\section*{Curvature retained after bonding on a curved chuck}

\textbf{Result.} Two flat wafers of the same material, with thicknesses $h_1$ and $h_2$, are bent to a common cylindrical curvature $k_0$. They slip freely until they are bonded, and are then released as one plate. The plate keeps the curvature
\begin{equation}
k=\frac{3h_1h_2}{(h_1+h_2)^2}\,k_0 ,
\label{eq:result}
\end{equation}
which is $\tfrac34k_0$ for $h_1=h_2$.

\section*{Setup and conventions}

\begin{itemize}
\item The chuck is a convex cylinder of radius $R_0$, and $k_0=1/R_0$. The direction $x$ runs around the cylinder, $y$ along its axis.
\item The coordinate $z$ points away from the chuck, with $z=0$ at the bonded interface. Wafer 1 fills $-h_1<z<0$ and wafer 2 fills $0<z<h_2$. Their mid-planes lie at $z_1=-h_1/2$ and $z_2=h_2/2$. The total thickness is $H=h_1+h_2$.
\item Strain is measured from the flat, stress-free state of each wafer. Tension is positive. Curvature is positive when it stretches the layers at larger $z$.
\item In-plane strain, stress and curvature are written as columns, for example $\boldsymbol\kappa=(\kappa_{x},\kappa_{y},2\kappa_{xy})^{T}$. The chuck imposes $\boldsymbol\kappa_0=(k_0,0,0)^{T}$.
\item With $\sigma_z=0$ the elastic law is $\boldsymbol\sigma=\mathbf Q\,\boldsymbol\varepsilon$. The matrix $\mathbf Q$ is symmetric, positive definite and the same in both wafers.
\item Terms of relative order $Hk_0$ are dropped, so both wafers have the same curvature on the chuck.
\end{itemize}

\textbf{State on the chuck.} A flat sheet can be rolled into a cylinder without stretching its mid-plane. Free slip lets no in-plane force build up in either wafer. Each wafer therefore bends about its own mid-plane:
\begin{equation}
\boldsymbol\varepsilon_i^{(0)}(z)=\boldsymbol\kappa_0\,(z-z_i),\qquad i=1,2 .
\label{eq:chuck}
\end{equation}

\section*{Derivation 1: balance of force and moment}

\textbf{Step 1: moment held by the chuck.} The force per unit width in each wafer, $\int\boldsymbol\sigma\,dz$, vanishes by \eqref{eq:chuck}. The total moment is then independent of the reference plane:
\begin{equation}
\mathbf M_0=\int_{-h_1}^{h_2}\boldsymbol\sigma^{(0)}z\,dz
=\frac{h_1^3+h_2^3}{12}\,\mathbf Q\boldsymbol\kappa_0 .
\label{eq:M0}
\end{equation}

\textbf{Step 2: response of the bonded plate.} After bonding there is no slip. The change of strain on release is linear across the whole thickness:
\begin{equation}
\Delta\boldsymbol\varepsilon=\mathbf a+\Delta\boldsymbol\kappa\,(z-z_c),
\qquad z_c=\frac{h_2-h_1}{2},
\end{equation}
where $z_c$ is the mid-plane of the bonded plate. The changes of force and moment are
\begin{equation}
\Delta\mathbf N=H\,\mathbf Q\mathbf a,\qquad
\Delta\mathbf M=H z_c\,\mathbf Q\mathbf a+\frac{H^3}{12}\,\mathbf Q\,\Delta\boldsymbol\kappa .
\end{equation}

\textbf{Step 3: free plate.} The released plate carries no resultant force and no resultant moment. The force was zero before release, so $\Delta\mathbf N=0$ and $\mathbf a=0$. The moment condition $\mathbf M_0+\Delta\mathbf M=0$ gives
\begin{equation}
\Delta\boldsymbol\kappa=-\frac{h_1^3+h_2^3}{H^3}\,\boldsymbol\kappa_0 .
\label{eq:dk}
\end{equation}
The matrix $\mathbf Q$ has cancelled.

\textbf{Step 4: retained part.} Expanding the cube gives $H^3=h_1^3+h_2^3+3h_1h_2H$. Hence
\begin{equation}
\boldsymbol\kappa=\boldsymbol\kappa_0+\Delta\boldsymbol\kappa
=\frac{3h_1h_2H}{H^3}\,\boldsymbol\kappa_0
=\frac{3h_1h_2}{H^2}\,\boldsymbol\kappa_0 .
\end{equation}
The $x$ component is \eqref{eq:result}. The other components are zero, so the released plate is again a cylinder.

\section*{Derivation 2: frozen misfit and least energy}

This route uses no chuck moment. It asks which shape has the least elastic energy once the slip has been frozen in.

\textbf{Step 1: misfit.} On the chuck, \eqref{eq:chuck} gives the strains $\boldsymbol\kappa_0h_1/2$ and $-\boldsymbol\kappa_0h_2/2$ on the two faces that meet at $z=0$. Bonding pairs the material points of these faces. The ratio of their stress-free lengths is then fixed, and to first order so is their strain difference:
\begin{equation}
\boldsymbol\varepsilon_1(0)-\boldsymbol\varepsilon_2(0)=\boldsymbol\delta,
\qquad \boldsymbol\delta=\frac H2\,\boldsymbol\kappa_0 .
\label{eq:misfit}
\end{equation}

\textbf{Step 2: trial states.} Let the released plate have curvature $\boldsymbol\kappa$ and mid-plane strains $\mathbf e_1,\mathbf e_2$ in the two wafers:
\begin{equation}
\boldsymbol\varepsilon_i(z)=\mathbf e_i+\boldsymbol\kappa\,(z-z_i).
\end{equation}
Condition \eqref{eq:misfit} becomes
\begin{equation}
\mathbf e_1-\mathbf e_2=\frac H2\,(\boldsymbol\kappa_0-\boldsymbol\kappa).
\label{eq:constraint}
\end{equation}

\textbf{Step 3: energy.} The cross terms between $\mathbf e_i$ and $\boldsymbol\kappa$ integrate to zero in each wafer. The energy per unit area is
\begin{equation}
U=\frac12\sum_{i=1}^{2}h_i\,\mathbf e_i^{T}\mathbf Q\mathbf e_i
+\frac{h_1^3+h_2^3}{24}\,\boldsymbol\kappa^{T}\mathbf Q\boldsymbol\kappa .
\end{equation}

\textbf{Step 4: minimum over the mid-plane strains.} At fixed $\boldsymbol\kappa$, \eqref{eq:constraint} makes the variations of $\mathbf e_1$ and $\mathbf e_2$ equal. Stationarity requires $h_1\mathbf e_1+h_2\mathbf e_2=0$, so
\begin{equation}
\mathbf e_1=\frac{h_2}{2}(\boldsymbol\kappa_0-\boldsymbol\kappa),\qquad
\mathbf e_2=-\frac{h_1}{2}(\boldsymbol\kappa_0-\boldsymbol\kappa).
\end{equation}
Insertion gives
\begin{equation}
U=\frac{h_1h_2H}{8}(\boldsymbol\kappa_0-\boldsymbol\kappa)^{T}\mathbf Q(\boldsymbol\kappa_0-\boldsymbol\kappa)
+\frac{h_1^3+h_2^3}{24}\,\boldsymbol\kappa^{T}\mathbf Q\boldsymbol\kappa .
\label{eq:U}
\end{equation}
The first term favours the chuck curvature, the second favours flat wafers.

\textbf{Step 5: minimum over the curvature.} Setting the gradient of \eqref{eq:U} to zero and removing the invertible factor $\mathbf Q$ gives
\begin{equation}
3h_1h_2H\,(\boldsymbol\kappa_0-\boldsymbol\kappa)=(h_1^3+h_2^3)\,\boldsymbol\kappa .
\end{equation}
Collecting $\boldsymbol\kappa$ produces the factor $H^3$, and $\boldsymbol\kappa=3h_1h_2\boldsymbol\kappa_0/H^2$ follows. Since $\mathbf Q$ is positive definite, this is the unique minimum. It is the same in every area element and describes a cylinder with uniform strain, so the elements fit together.

\section*{What each route assumes}

\textbf{Both routes.}
\begin{itemize}
\item The wafers are flat and stress-free at the start, linear elastic, uniform through their thickness and equally oriented.
\item Slip is free before bonding and absent afterwards. The bond adds no stress or thickness of its own.
\item Straight normals stay straight within each wafer, and within the whole plate after bonding.
\item Strains are small, $Hk_0\ll1$, and the chuck curvature is uniform and cylindrical.
\item Gravity is left out, and the free-edge conditions are imposed on force and moment resultants.
\end{itemize}

\textbf{Derivation 1} needs the stress on the chuck and adds the release to it by linear superposition. It uses equilibrium and an invertible $\mathbf Q$. It needs no stored-energy function.

\textbf{Derivation 2} needs the stress-free lengths paired by the bond. It uses a stored energy, hence a symmetric $\mathbf Q$, and the absence of external work on the released plate. A positive definite $\mathbf Q$ makes the stationary point the unique minimum. It needs neither the chuck moment nor the path of release.

\section*{Germanium pair}

Take $h_1=h_2=h=350$~$\mu$m and $R_0=5$~m. Then $Hk_0$ is 140 parts per million.

\begin{itemize}
\item The chuck curvature is 0.200~m$^{-1}$ and the retained curvature is 0.150~m$^{-1}$.
\item The released plate has a radius of 6.67~m.
\item Over a chord of 100~mm along $x$, the height of the arc is 250~$\mu$m on the chuck and 188~$\mu$m after release.
\end{itemize}

These values contain no elastic constant. The stress does. Assume (001) wafers with $x$ along [100] and $y$ along [010]. Setting $\sigma_z=0$ with $\varepsilon_y=0$ gives
\begin{equation}
\sigma_x=Q_{xx}\varepsilon_x,\qquad Q_{xx}=C_{11}-\frac{C_{12}^2}{C_{11}} .
\end{equation}
The compiled values of M. Råsander (2015), $C_{11}=129$~GPa and $C_{12}=48$~GPa, give $Q_{xx}=111$~GPa.

For equal wafers the interface is the mid-plane of the bonded plate, so release leaves the strain there unchanged. In the lower wafer,
\begin{equation}
\sigma_x(0^-)=\frac{Q_{xx}k_0h}{2},\qquad
\sigma_x(-h)=-\frac{Q_{xx}k_0h}{4} .
\end{equation}
The bonded face is under a tension of 3.89~MPa, and the outer face has a stress of −1.94~MPa. The upper wafer carries the opposite stresses at mirrored heights.

\section*{Consequences}

\textbf{Energy.} Let $r=3h_1h_2/H^2$. Inserting $\boldsymbol\kappa=r\boldsymbol\kappa_0$ in \eqref{eq:U} gives
\begin{equation}
U(r\boldsymbol\kappa_0)=r\,U(\boldsymbol\kappa_0).
\end{equation}
The plate retains the same fraction of elastic energy as of curvature.

\textbf{Thinning after bonding.} Bond two wafers of thickness $h$, then thin the upper one to $t$ without adding stress. The misfit stays at $\delta=k_0h$, because the bonded faces are untouched. The energy for curvature $k$ along $x$ is now
\begin{equation}
U=\frac{Q_{xx}}2\left[\frac{ht}{h+t}\left(\delta-\frac{k(h+t)}2\right)^2+\frac{h^3+t^3}{12}k^2\right],
\end{equation}
and its minimum lies at
\begin{equation}
k=\frac{6ht\,\delta}{(h+t)^3}=\frac{6h^2t}{(h+t)^3}\,k_0 .
\label{eq:thin}
\end{equation}
The derivative with respect to $t$ has the sign of $h-2t$. Thinning therefore raises the curvature from $\tfrac34k_0$ to a maximum of $\tfrac89k_0$ at $t=h/2$, and lowers it beyond that. It is back at $\tfrac34k_0$ when $t=(\sqrt5-2)h$, here 82.6~$\mu$m.

If the upper wafer is thinned to $t$ before bonding, \eqref{eq:result} applies with $h_1=h$ and $h_2=t$. The retained fractions $k/k_0$ for the two orders of work are:

\begin{center}
\begin{tabular}{ccc}
$t$ ($\mu$m) & thinned before bonding & thinned after bonding\\
\hline
350 & 0.750 & 0.750\\
175 & 0.667 & 0.889\\
70 & 0.417 & 0.694
\end{tabular}
\end{center}

The two orders differ by the factor $2h/(h+t)$, which is the ratio of the misfits frozen in at bonding.

The retained fraction $k/k_0$ is plotted against the final thickness $t$ of the upper wafer for both orders of work, with the lower wafer held at $h=350$~$\mu$m. As $t$ is reduced from $h$, thinning before bonding lowers the fraction throughout. Thinning after bonding first raises it to the maximum at $t=h/2$, and it falls below the equal-wafer value only when $t$ is less than 82.6~$\mu$m.

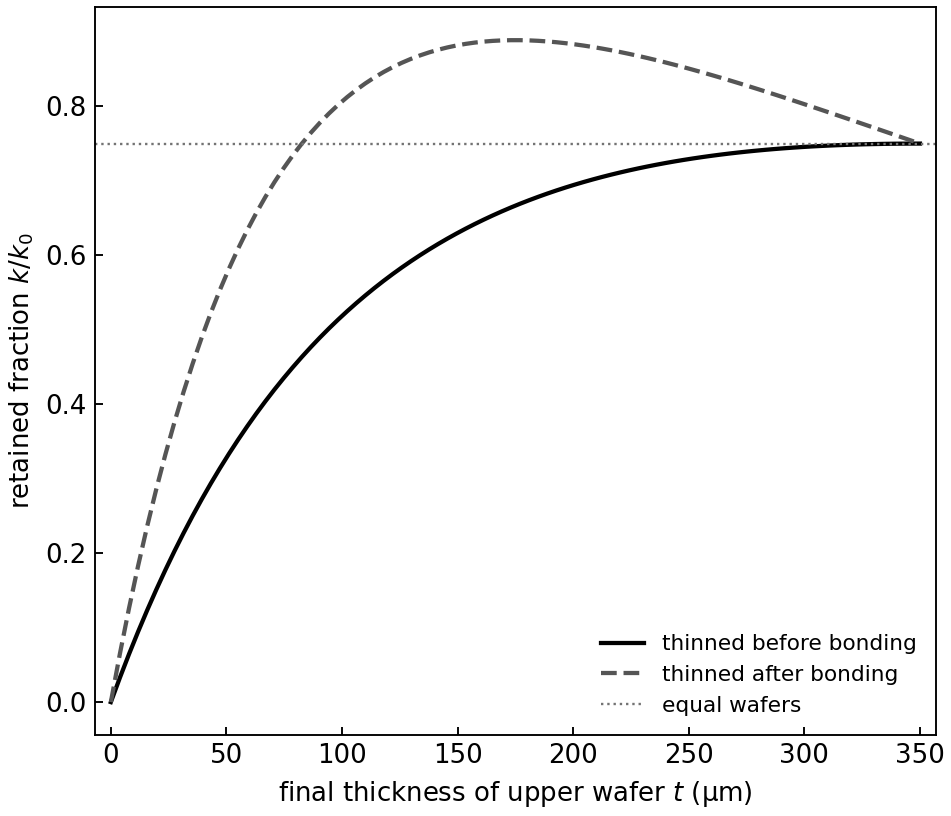

